# Two-level fine-structure partition function and the Schottky peak

Two internal levels add to the heat capacity of an atomic gas a term with a single maximum in temperature, the Schottky peak. Its position is fixed by the level splitting and the ratio of the degeneracies, and its height by that ratio alone.

## 1. Premises and conventions

- **P1.** The gas consists of $N$ identical, non-interacting atoms of mass $m$ in a volume $V$, in thermal equilibrium at a temperature $T>0$. The number $N$ is fixed and large. No external field acts.
- **P2.** The energy of an atom is the sum of the non-relativistic kinetic energy of its centre of mass and an internal energy. The translational states are counted as a continuum.
- **P3.** The mean occupation of every one-atom state is much less than 1, so Maxwell–Boltzmann statistics applies.
- **P4.** The internal spectrum consists of two levels: a lower one of degeneracy $g_0$ and an upper one of degeneracy $g_1$, separated by $\Delta>0$. The quantities $g_0$, $g_1$ and $\Delta$ do not depend on $T$ or $V$.

The zero of internal energy is the lower level. The Boltzmann constant is $k$, the Avogadro constant is $N_A$, and $R=N_Ak$. Thermodynamic functions are molar. The symbols $A$, $U$, $S$ and $C$ without subscript denote the internal contributions to the Helmholtz energy, energy, entropy and heat capacity. A splitting quoted as a wavenumber $\tilde\nu$ means $\Delta=hc\tilde\nu$. Define

$$\theta=\frac{\Delta}{k},\qquad x=\frac{\Delta}{kT}=\frac{\theta}{T},\qquad g=\frac{g_1}{g_0}.\tag{1}$$

Low temperature corresponds to large $x$. Derivatives are converted with

$$\frac{d}{dT}=-\frac{x}{T}\,\frac{d}{dx}.\tag{2}$$

## 2. The two levels of a $^2P$ term

Take an atom with closed shells and one open $p$ subshell. The subshell has six spin-orbitals, from $l=1$ and $s=1/2$. With one electron, or with five, it has six states, which form a single $^2P$ term and are degenerate in the absence of spin–orbit coupling.

Within these six states take the coupling to be

$$H_{\rm so}=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i,\qquad \zeta>0,$$

where the sum runs over the electrons of the subshell and angular momenta are in units of $\hbar$.

**One electron.** Squaring $\mathbf j=\mathbf l+\mathbf s$ gives

$$\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-l(l+1)-s(s+1)\right].$$

For $j=3/2$ this equals $1/2$, with $2j+1=4$ states. For $j=1/2$ it equals $-1$, with 2 states. The configuration $p^1$ therefore has a twofold level at $-\zeta$ below a fourfold level at $+\zeta/2$.

**Five electrons.** $H_{\rm so}$ is a sum of one-electron operators. A Slater determinant built from the spin-orbitals $|j,m_j\rangle$ is thus an eigenstate, and its eigenvalue is the sum over the occupied spin-orbitals. For the full subshell that sum is

$$4\cdot\frac{\zeta}{2}+2\cdot(-\zeta)=0.$$

Removing one electron from $|j,m_j\rangle$ leaves a state with $J=j$, $M_J=-m_j$ and with minus the energy of the empty spin-orbital. The configuration $p^5$ therefore has a fourfold level at $-\zeta/2$ below a twofold level at $+\zeta$.

In both cases $\Delta=3\zeta/2$, but the order of the degeneracies is reversed:

| Configuration | Lower level | Upper level | $g_0$ | $g_1$ | $g$ |
|---|---|---|---|---|---|
| $p^1$ | $^2P_{1/2}$ | $^2P_{3/2}$ | 2 | 4 | 2 |
| $p^5$ (halogen) | $^2P_{3/2}$ | $^2P_{1/2}$ | 4 | 2 | 1/2 |

Sections 3 to 8 hold for any $g>0$.

## 3. Separation of the internal partition function

By P1 and P3 the canonical partition function is the $N$th power of the one-atom sum over states, divided by $N!$ for indistinguishability. By P2 each Boltzmann factor is a product of a translational and an internal factor, so the one-atom sum factorises:

$$Q=\frac{(q_{\rm tr}\,q)^N}{N!}.$$

The translational factor is a Gaussian integral over the momentum $\mathbf p$:

$$q_{\rm tr}=\frac{V}{h^3}\int e^{-\mathbf p^2/2mkT}\,d^3p=\frac{V}{\Lambda^3},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}}.$$

The internal factor is a sum over states, in which each level appears as often as its degeneracy. By P4,

$$\boxed{q=g_0+g_1e^{-x}=g_0\left(1+g\,e^{-x}\right)}\tag{3}$$

It rises with temperature from $g_0$ at $x\to\infty$ to $g_0+g_1$ at $x\to0$.

Set $N=N_A$ and use Stirling's formula for large $N$, $\ln N!\simeq N\ln N-N$. The Helmholtz energy $-kT\ln Q$ becomes

$$A_{\rm tot}=-RT\left[\ln\frac{V}{N_A\Lambda^3}+1\right]+A,\qquad A=-RT\ln q.\tag{4}$$

Since $q$ does not contain $V$, the pressure is $P=-\partial A_{\rm tot}/\partial V=RT/V$, unaffected by the internal levels. Since $\Lambda^{-3}\propto T^{3/2}$, the Gibbs–Helmholtz relation gives

$$U_{\rm tot}=-T^2\frac{\partial}{\partial T}\frac{A_{\rm tot}}{T}=\frac32RT+U,\qquad U=RT^2\,\frac{d\ln q}{dT}.\tag{5}$$

The enthalpy is $U_{\rm tot}+PV=\tfrac52RT+U$. With $C=dU/dT$,

$$C_V=\frac32R+C,\qquad C_P=\frac52R+C.\tag{6}$$

The same internal term thus enters both heat capacities.

Premise P3 can now be written as an inequality. A one-atom state of total energy $\varepsilon\ge0$ has the mean occupation $Ne^{-\varepsilon/kT}/(q_{\rm tr}q)$, which is largest at $\varepsilon=0$. Hence P3 requires

$$\eta=\frac{N\Lambda^3}{Vq}=\frac{P\Lambda^3}{kT\,q}\ll1.\tag{7}$$

The internal functions do not depend on the density. Their low-temperature limits below are understood at densities that satisfy (7).

## 4. Population, energy and entropy

**Population.** Each of the $g_1$ upper states has the probability $e^{-x}/q$. The fractions of atoms in the upper and lower levels are therefore

$$w=\frac{g\,e^{-x}}{1+g\,e^{-x}},\qquad 1-w=\frac{1}{1+g\,e^{-x}}.\tag{8}$$

Their ratio is $w/(1-w)=g\,e^{-x}$. Differentiation of (3) and (8) gives two identities:

$$\frac{d\ln q}{dx}=-w,\qquad \frac{dw}{dx}=-\frac{g\,e^{-x}}{(1+g\,e^{-x})^2}=-w(1-w).\tag{9}$$

The second shows that $w$ increases with temperature. It goes from 0 to $g/(1+g)=g_1/(g_0+g_1)$, the value at which all internal states are equally probable.

**Energy.** Insert (2) and the first identity of (9) into (5):

$$U=RT^2\left(-\frac{x}{T}\right)(-w)=RTx\,w=R\theta\,w.\tag{10}$$

This is $N_A\Delta\,w$, the number of excited atoms per mole times the splitting. It is bounded above by $R\theta\,g/(1+g)$.

**Entropy.** From $S=(U-A)/T$ with (4) and (10),

$$\frac{S}{R}=\ln q+xw=\ln g_0+\ln\left(1+g\,e^{-x}\right)+xw.\tag{11}$$

For $x\to\infty$ the last two terms vanish, because $xe^{-x}\to0$. For $x\to0$ the last term vanishes and the second tends to $\ln(1+g)$. Thus

$$S\to R\ln g_0\quad(T\to0),\qquad S\to R\ln(g_0+g_1)\quad(T\to\infty).\tag{12}$$

**Energy zero.** Shifting both levels by a constant $\varepsilon_0$ multiplies $q$ by $e^{-\varepsilon_0/kT}$. This adds $N_A\varepsilon_0$ to both $A$ and $U$. The constant cancels in $U-A$ and has no temperature derivative, so $S$ and $C$ do not depend on the choice of zero.

## 5. Heat capacity

Differentiate (10) with (2) and the second identity of (9):

$$C=R\theta\left(-\frac{x}{T}\right)\frac{dw}{dx}=R\,x^2\,w(1-w).\tag{13}$$

Substitution of (8) gives the Schottky heat capacity,

$$\boxed{\frac{C}{R}=\frac{g\,x^2e^{-x}}{\left(1+g\,e^{-x}\right)^2}}\tag{14}$$

The degeneracies enter through their ratio, and the splitting through $x$. All two-level systems of equal $g$ therefore share one curve of $C/R$ against $T/\theta$.

**Fluctuation form.** The internal energy $\varepsilon_{\rm int}$ of one atom is $\Delta$ with probability $w$ and 0 with probability $1-w$. Its variance is

$$\langle\varepsilon_{\rm int}^2\rangle-\langle\varepsilon_{\rm int}\rangle^2=\Delta^2w-\Delta^2w^2=\Delta^2w(1-w).$$

By (13), $C/R$ is this variance divided by $(kT)^2$.

**Low temperature.** For $g\,e^{-x}\ll1$ the denominator of (14) tends to 1:

$$\frac{C}{R}\simeq g\,x^2e^{-x}.\tag{15}$$

The exponential outweighs the factor $x^2$, so $C\to0$ as $T\to0$.

**High temperature.** By (9), the logarithmic derivative of $w(1-w)$ is

$$\frac{d}{dx}\ln\left[w(1-w)\right]=-(1-w)+w=-(1-2w).\tag{16}$$

At $x=0$, $w(1-w)=g/(1+g)^2$ and $1-2w=(1-g)/(1+g)$. Taylor expansion of (13) about $x=0$ then gives

$$\frac{C}{R}=\frac{g\,x^2}{(1+g)^2}\left[1-\frac{1-g}{1+g}\,x+O(x^2)\right].\tag{17}$$

The variance tends to a constant while $(kT)^2$ grows, so $C$ falls as $T^{-2}$. For $g=1/2$ the leading term is $C/R\simeq\tfrac29x^2$.

## 6. The Schottky peak

**Existence and uniqueness.** Since $C>0$, its stationary points are those of $\ln C$. Since $x$ is a strictly monotonic function of $T$, a maximum in $x$ is a maximum in $T$. From (13) and (16),

$$\varphi(x)\equiv\frac{d\ln C}{dx}=\frac2x-1+2w.\tag{18}$$

A further differentiation with (9) gives

$$\varphi'(x)=-\frac{2}{x^2}-2w(1-w)<0.$$

So $\varphi$ decreases strictly, from $+\infty$ at $x\to0$ to $-1$ at $x\to\infty$. It has one zero, $x^*$, at which it changes from positive to negative. Hence $C$ has one maximum and no other stationary point, and it falls monotonically to zero on either side.

**Position.** Setting $\varphi=0$ in (18) gives the populations at the peak:

$$w^*=\frac12-\frac1{x^*}=\frac{x^*-2}{2x^*},\qquad 1-w^*=\frac{x^*+2}{2x^*}.\tag{19}$$

Their ratio must equal $g\,e^{-x^*}$ by (8). Therefore

$$\boxed{\frac{x^*-2}{x^*+2}=g\,e^{-x^*}},\qquad T^*=\frac{\theta}{x^*}.\tag{20}$$

The right side of the boxed equation is positive, so $x^*>2$. For every $g$ the peak thus lies below the temperature $\Delta/2k$. By (19), fewer than half of the atoms are in the upper level there.

**Height.** Insert (19) into (13):

$$\frac{C_{\max}}{R}=x^{*2}\,\frac{x^*-2}{2x^*}\,\frac{x^*+2}{2x^*}.$$

The factors $x^{*2}$ cancel, leaving

$$\boxed{\frac{C_{\max}}{R}=\frac{x^{*2}-4}{4}}\tag{21}$$

The equation for $x^*$ does not contain $\Delta$. A change of the splitting at fixed $g$ therefore moves $T^*$ in proportion and leaves the height unchanged.

**The whole gas.** By (6) and (21), both total heat capacities peak at $T^*$, with

$$\frac{C_V^*}{R}=\frac{x^{*2}+2}{4},\qquad \frac{C_P^*}{R}=\frac{x^{*2}+6}{4}.\tag{22}$$

Their ratio $\gamma=C_P/C_V=1+R/C_V$ decreases as $C_V$ increases. It tends to $5/3$ at both ends of the temperature range and has at $T^*$ the minimum

$$\gamma_{\min}=\frac{x^{*2}+6}{x^{*2}+2}.\tag{23}$$

## 7. Solving the peak condition

**Dependence on $g$.** The logarithm of (20) reads $f(x^*)=0$, where, for $x>2$,

$$f(x)=x+\ln\frac{x-2}{x+2}-\ln g,\qquad f'(x)=1+\frac{4}{x^2-4}=\frac{x^2}{x^2-4}.\tag{24}$$

Implicit differentiation gives $f'(x^*)\,dx^*=d\ln g$. Together with (21),

$$\frac{dx^*}{d\ln g}=\frac{x^{*2}-4}{x^{*2}}>0,\qquad \frac{d\ln C_{\max}}{d\ln g}=\frac{2}{x^*}>0.\tag{25}$$

At fixed splitting, a larger degeneracy ratio thus gives a higher peak at a lower temperature.

**A bound.** Put $x^*=2+\delta$ with $\delta>0$. Equation (20) becomes

$$\delta=4g\,e^{-2}\left(1+\frac{\delta}{4}\right)e^{-\delta}.$$

Because $e^{\delta}>1+\delta>1+\delta/4$, the product of the last two factors is less than 1. Hence

$$2<x^*<2+4g\,e^{-2}.\tag{26}$$

As $g\to0$ the bound forces $\delta\to0$, and that product tends to 1. To first order in $g$, therefore, $\delta\simeq4g\,e^{-2}$ and $C_{\max}/R=\delta+\delta^2/4\simeq4g\,e^{-2}$.

**The root for $g=1/2$.** Newton's method applied to (24) is

$$x_{n+1}=x_n-\frac{x_n^2-4}{x_n^2}\,f(x_n).$$

Start from the upper bound in (26), $x_0$ = 2.27067. The iterates are $x_1$ = 2.22467, $x_2$ = 2.22779 and $x_3$ = 2.22780. The last agrees with the root of (20) to the figures shown.

The table lists the roots for the two $^2P$ cases and for equal degeneracies, with $w^*$ from (19) and the height from (21).

| $g$ | $x^*$ | $kT^*/\Delta$ | $w^*$ | $C_{\max}/R$ |
|---|---|---|---|---|
| 1/2 ($p^5$) | 2.228 | 0.449 | 0.0511 | 0.241 |
| 1 | 2.399 | 0.417 | 0.0832 | 0.439 |
| 2 ($p^1$) | 2.655 | 0.377 | 0.123 | 0.762 |

At equal splitting, the $p^1$ peak is 3.16 times as high as the $p^5$ peak.

By (25), a larger degeneracy ratio at fixed splitting gives a higher peak at a lower temperature. The figure shows this with $C/R$ from (14) plotted against $kT/\Delta$ for the three tabulated ratios: from $g=1/2$ to $g=2$ the maximum rises from 0.241 to 0.762 and moves from $kT^*/\Delta$ = 0.449 to 0.377. Each curve rises steeply, peaks below the marked temperature $\Delta/2k$, as (20) requires, and falls more slowly on the high-temperature side.

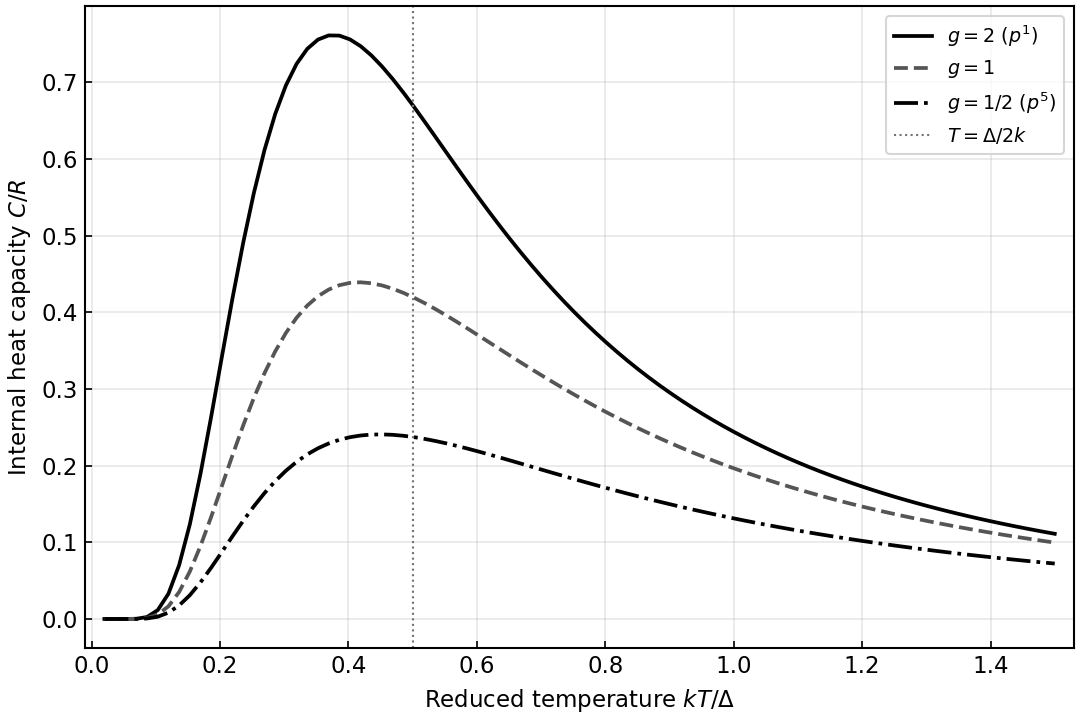

**Inversion.** Equations (20) and (21) can be solved for the level parameters:

$$x^*=2\sqrt{1+\frac{C_{\max}}{R}},\qquad \Delta=kT^*x^*,\qquad g=\frac{x^*-2}{x^*+2}\,e^{x^*}.\tag{27}$$

The height and position of the peak thus determine both $g$ and $\Delta$.

## 8. Areas under the curve

With $T=\theta/x$ and $|dT|=\theta\,dx/x^2$, equations (13) and (9) give

$$\int_0^\infty C\,dT=R\theta\int_0^\infty\left(-\frac{dw}{dx}\right)dx=R\theta\,\frac{g}{1+g}.\tag{28}$$

For the entropy integral use $|dT|/T=dx/x$ and integrate by parts. The boundary term $xw$ vanishes at both ends, and $w=-d\ln q/dx$, so

$$\int_0^\infty\frac{C}{T}\,dT=R\int_0^\infty x\left(-\frac{dw}{dx}\right)dx=R\int_0^\infty w\,dx=R\ln(1+g).\tag{29}$$

This is the difference of the two limits in (12), and it is independent of $\Delta$.

The parts of these integrals that lie below the peak follow from (10) and (11). At the peak, (19) gives $x^*w^*=(x^*-2)/2$ and $1+g\,e^{-x^*}=2x^*/(x^*+2)$. Hence

$$U(T^*)=R\theta\,\frac{x^*-2}{2x^*},\qquad S(T^*)-R\ln g_0=R\left[\ln\frac{2x^*}{x^*+2}+\frac{x^*-2}{2}\right].\tag{30}$$

## 9. Numerical illustration: a model fluorine atom

Take a gas of model F atoms obeying P1 to P4, with the configuration $2p^5$ and an assumed splitting $\tilde\nu$ = 404 cm$^{-1}$. All results below are those of this model. The atomic mass is given as 19 amu and the pressure as 100 kPa.

**Levels.** By Section 2, $g_0=4$, $g_1=2$ and $g=1/2$, so

$$q=4+2e^{-\theta/T},\qquad \frac{C}{R}=\frac{2x^2e^{-x}}{\left(2+e^{-x}\right)^2}.$$

The splitting is $\Delta$ = 50.1 meV, or $N_A\Delta$ = 4.83 kJ/mol. The characteristic temperature is $\theta$ = 581 K.

**Temperature dependence.** The columns follow from (1), (3), (8), (10), (11) and (14).

| $T$ (K) | $x$ | $q$ | $w$ | $U$ (J/mol) | $S/R$ | $C/R$ |
|---|---|---|---|---|---|---|
| 100 | 5.81 | 4.006 | 0.00149 | 7.21 | 1.396 | 0.0504 |
| 200 | 2.91 | 4.109 | 0.0266 | 129 | 1.491 | 0.219 |
| 300 | 1.94 | 4.288 | 0.0672 | 325 | 1.586 | 0.235 |
| 500 | 1.16 | 4.625 | 0.135 | 653 | 1.689 | 0.158 |
| 1000 | 0.581 | 5.118 | 0.219 | 1056 | 1.760 | 0.0577 |

The entropies lie between the limits (12), $\ln4$ = 1.386 and $\ln6$ = 1.792.

**Check of P3.** At 100 K the thermal wavelength is $\Lambda$ = 0.0401 nm, and (7) gives $\eta$ = 1.2 × 10⁻⁶. At fixed pressure $\eta\propto T^{-5/2}/q$ decreases with temperature, so P3 holds throughout the table.

**Peak.** With $x^*$ = 2.228 from Section 7, equations (20) and (21) give

- $T^*$ = 261 K;
- $C_{\max}$ = 0.241 $R$ = 2.00 J mol$^{-1}$ K$^{-1}$.

At this temperature 5.11 % of the atoms are in the $^2P_{1/2}$ level, against a high-temperature limit of one third. By (22) the total heat capacity is $C_P^*$ = 22.8 J mol$^{-1}$ K$^{-1}$, which is 9.6 % above the translational value $5R/2$. By (23) the ratio of heat capacities drops to $\gamma_{\min}$ = 1.574.

**Width.** By Section 6, the equation $C=C_{\max}/2$ has one root on each side of the peak. Solving it with (14) gives $x$ = 4.35 and $x$ = 0.938, that is, 134 K and 620 K. The half-height points lie 127 K below and 359 K above $T^*$, so the peak is broader on its high-temperature side.

**Areas.** By (28) and (29) the two levels take up in all the energy $R\theta/3$ = 1.61 kJ/mol and the entropy $R\ln(3/2)$ = 3.37 J mol$^{-1}$ K$^{-1}$. By (30), 15.3 % of this energy and 41.0 % of this entropy have been taken up when the gas reaches the peak at 261 K.